\section*{Wilson $s$-vectors of torsion and out-of-plane wag}

\subsection*{Statement}

The $s$-vectors of an internal coordinate $S$ are its gradients with respect to the atomic positions $\mathbf x_i$, so that $\delta S=\sum_i\mathbf s_i\cdot\delta\mathbf x_i$ to first order. For masses $m_i$ its diagonal kinetic element is $G=\sum_i|\mathbf s_i|^2/m_i$. Angles in formulas are in radians.

\paragraph{Torsion.} In a chain 1-2-3-4 let $\mathbf e_{ij}$ be the unit vector from atom $i$ to atom $j$, $r_{ij}$ their distance, and $\phi_2,\phi_3\in(0,\pi)$ the bond angles at atoms 2 and 3. The torsion angle $\tau$ is the azimuth of atom 4 minus that of atom 1, counted right-handedly about $\mathbf e_{23}$. Then
\begin{equation}\label{eq:ends}
\mathbf s_1=-\frac{\mathbf e_{12}\times\mathbf e_{23}}{r_{12}\sin^2\phi_2},\qquad
\mathbf s_4=-\frac{\mathbf e_{43}\times\mathbf e_{32}}{r_{34}\sin^2\phi_3},
\end{equation}
\begin{equation}\label{eq:inner}
\mathbf s_2=(p-1)\mathbf s_1-q\,\mathbf s_4,\qquad
\mathbf s_3=(q-1)\mathbf s_4-p\,\mathbf s_1,
\end{equation}
with $p=r_{12}\cos\phi_2/r_{23}$ and $q=r_{34}\cos\phi_3/r_{23}$.

\paragraph{Wag.} A planar centre 0 has bonds of length $r_i$ and outward direction $\mathbf e_i$, $i=1,2,3$. The angle $\phi_i\in(0,\pi)$ lies opposite bond $i$, and $\sum_i\phi_i=2\pi$. With $\mathbf n=\mathbf e_2\times\mathbf e_3/\sin\phi_1$, the wag $\theta$ of bond 1 is defined by $\sin\theta=\mathbf n\cdot\mathbf e_1$. At $\theta=0$,
\begin{equation}\label{eq:wag}
\mathbf s_i=\frac{\sin\phi_i}{r_i\sin\phi_1}\,\mathbf n,\qquad
\mathbf s_0=-\mathbf s_1-\mathbf s_2-\mathbf s_3 .
\end{equation}

\subsection*{Response of a four-atom chain}

Model $n$-tetrasilane by four point masses: ends $m=31$~amu (SiH$_3$) and inner groups $M=30$~amu (SiH$_2$). Assume rigid outer bonds $r=2.35$~\AA, a rigid central bond $R=2.35$~\AA, rigid angles $\phi=110^\circ$, and a potential $k(1+\cos3\tau)/9$ with $k=0.1$~eV. Its trans ($\tau=\pi$) and gauche ($\tau=\pm\pi/3$) minima both have curvature $k$. All numbers below are the model's.

\paragraph{Question.} At fixed $k$, how do $G$ and the torsional wavenumber $\tilde\nu$ respond when (a) trans becomes gauche, (b) both angles open by $4^\circ$, (c) the ends become SiD$_3$, of mass 34~amu, or (d) the central bond lengthens by 0.1~\AA?

With $\rho=r\sin\phi$ and $a=-r\cos\phi/R$, which is positive for obtuse $\phi$,
\begin{equation}\label{eq:G}
G=\frac{2}{\rho^2}\left[\frac1m+\frac{1+2a(1+a)(1+\cos\tau)}{M}\right].
\end{equation}
Small oscillations of the non-rotating chain have $\tilde\nu=\sqrt{k/I}/(2\pi c)$, where $c$ is the speed of light and
\begin{equation}\label{eq:I}
I=\frac{m\rho^2}{2}\left[1-\frac{m\sin^2(\tau/2)}{m+M}-\frac{2mh^2\cos^2(\tau/2)}{J}\right],
\end{equation}
with $h=R(a+1/2)$ and $J=2m[h^2+\rho^2\sin^2(\tau/2)]+MR^2/2$. Moreover $1/I\le G$, with equality at trans. Labelling the conformers t and g, we thus have $\tilde\nu_t\propto\sqrt{G_t}$.

\paragraph{Reasoning.}
(a) At trans $\mathbf s_4=\mathbf s_1$, so $\mathbf s_2=\mathbf s_3=-\mathbf s_1$. At gauche $\mathbf s_1$ and $\mathbf s_4$ partly oppose each other, which lengthens $\mathbf s_2=-(1+a)\mathbf s_1+a\mathbf s_4$ and likewise $\mathbf s_3$. Hence $G$ rises by the factor
\begin{equation}
\Gamma=\frac{G_g}{G_t}=1+\frac{3a(1+a)m}{m+M},
\end{equation}
which is $5/3$ for $a=1/3$ and $m=M$. The ratio $\tilde\nu_g/\tilde\nu_t$ cannot exceed $\sqrt\Gamma$.

(b) Opening the angles shortens the lever arm $\rho$, so $G$ rises. To first order $\delta\ln G_t=-2\cot\phi\,\delta\phi$, here $5.1$\%. Since $a$ and $\Gamma$ grow too, $G_g$ rises by a larger fraction.

(c) Masses do not enter the $s$-vectors, so heavier ends lower $G_t$ and $G_g$ by the same amount, a smaller fraction of $G_g$. To first order $\delta\ln G_t=-M\,\delta m/[m(m+M)]$, here $-4.8$\%.

(d) A longer central bond lowers $a$ at fixed $\rho$. This leaves $G_t$ unchanged and lowers $G_g$. To first order $\delta\ln G_g=-3ma(1+2a)\,\delta R/[(m+M)\Gamma R]$, here $-2.2$\%.

\paragraph{Calculation.}
Equations \eqref{eq:G} and \eqref{eq:I} give $G_t=0.0269$ and $G_g=0.0457$ in amu$^{-1}$\,\AA$^{-2}$, with $\tilde\nu_t=27.0$~cm$^{-1}$ and $\tilde\nu_g=29.3$~cm$^{-1}$. For (a), $\Gamma=1.70$, and the wavenumber rises by the factor 1.08, below the bound 1.30. The other finite changes, in percent, are:

\begin{center}
\begin{tabular}{lrrrr}
\hline
Change & $G_t$ & $G_g$ & $\tilde\nu_t$ & $\tilde\nu_g$\\
\hline
(b) wider angles & $5.81$ & $16.55$ & $2.86$ & $6.84$\\
(c) heavier ends & $-4.34$ & $-2.55$ & $-2.19$ & $-2.86$\\
(d) longer central bond & $0$ & $-2.09$ & $0$ & $0.12$\\
\hline
\end{tabular}
\end{center}

The changes of $G$ have the predicted signs and order. At gauche, $G$ bounds the wavenumber without fixing its response: in (c) $\tilde\nu_g$ falls by a larger fraction than $\tilde\nu_t$, and in (d) it rises although $G_g$ falls.

Compared with its bound $G$, the inverse inertia $1/I$ is equal at the planar cis ($\tau=0$) and trans geometries and smaller at every angle between them, as the plot shows for the unchanged chain ($m=31$~amu, $M=30$~amu, $r=2.35$~\AA, $R=2.35$~\AA, $\phi=110^\circ$). At gauche $1/I$ is only 0.0316~amu$^{-1}$\,\AA$^{-2}$ against $G_g=0.0457$~amu$^{-1}$\,\AA$^{-2}$, which is why $\tilde\nu_g/\tilde\nu_t$ stays well below $\sqrt\Gamma$.

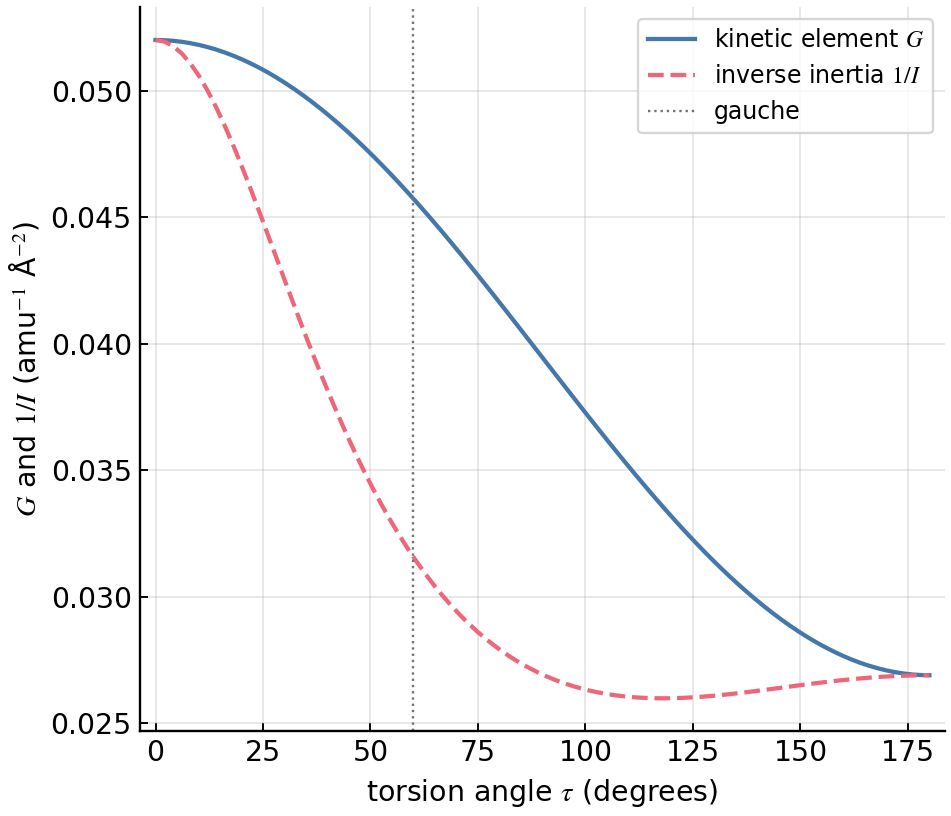

\subsection*{Proofs}

\paragraph{Torsion.} Put atom 2 at the origin and $z$ along $\mathbf e_{23}$. Atoms 1 and 4 lie at distances $r_{12}\sin\phi_2$ and $r_{34}\sin\phi_3$ from the axis. Their azimuthal unit vectors are $\mathbf e_{12}\times\mathbf e_{23}/\sin\phi_2$ and $-\mathbf e_{43}\times\mathbf e_{32}/\sin\phi_3$. The gradient of an azimuth is this unit vector divided by the distance, and the azimuth of atom 1 enters $\tau$ negatively, which gives \eqref{eq:ends}.

Sliding atom 2 or 3 along the axis leaves $\tau$ unchanged, so all four vectors are perpendicular to it. Rotational invariance requires $\sum_i\mathbf x_i\times\mathbf s_i=0$, whose transverse part gives $\sum_i z_i\mathbf s_i=0$. With $z_i/r_{23}=p,\,0,\,1,\,1-q$ this fixes $\mathbf s_3$. Translational invariance, $\sum_i\mathbf s_i=0$, then fixes $\mathbf s_2$, proving \eqref{eq:inner}.

\paragraph{Wag.} Vary $\sin\phi_1\sin\theta=\mathbf e_1\cdot(\mathbf e_2\times\mathbf e_3)$ at $\theta=0$. There $\mathbf e_2\times\mathbf e_3=\mathbf n\sin\phi_1$ and cyclically, so
\begin{equation}
\sin\phi_1\,\delta\theta=\sum_{i=1}^3\sin\phi_i\,\mathbf n\cdot\delta\mathbf e_i
=\sum_{i=1}^3\frac{\sin\phi_i}{r_i}\,\mathbf n\cdot(\delta\mathbf x_i-\delta\mathbf x_0).
\end{equation}
The coefficients of the displacements give \eqref{eq:wag}.

\paragraph{Kinetic element.} In the model $p=q=-a$, $|\mathbf s_1|=|\mathbf s_4|=1/\rho$ and $\mathbf s_1\cdot\mathbf s_4=-\cos\tau/\rho^2$. Hence $\rho^2|\mathbf s_2|^2=\rho^2|\mathbf s_3|^2=(1+a)^2+a^2+2a(1+a)\cos\tau$, and summing with the inverse masses gives \eqref{eq:G}.

\paragraph{Inertia.} Place the ends at $(\rho\cos(\tau/2),\pm\rho\sin(\tau/2),\pm h)$ and the inner groups at $(0,0,\pm R/2)$. For unit $\dot\tau$, twice the kinetic energy is $m\rho^2/2$. The momentum $P=-m\rho\sin(\tau/2)$ and angular momentum $L=-mh\rho\cos(\tau/2)$ point along the twofold axis $x$, about which the moment of inertia is $J$. Removing overall translation and rotation subtracts $P^2/[2(m+M)]$ and $L^2/J$, leaving \eqref{eq:I}.

The remaining velocities satisfy $\sum_i\mathbf s_i\cdot\mathbf v_i=1$ and $\sum_i m_i|\mathbf v_i|^2=I$, so the Cauchy--Schwarz inequality gives $GI\ge1$. At $\tau=\pi$, \eqref{eq:G} and \eqref{eq:I} both yield $G=1/I=2(m+M)/(mM\rho^2)$.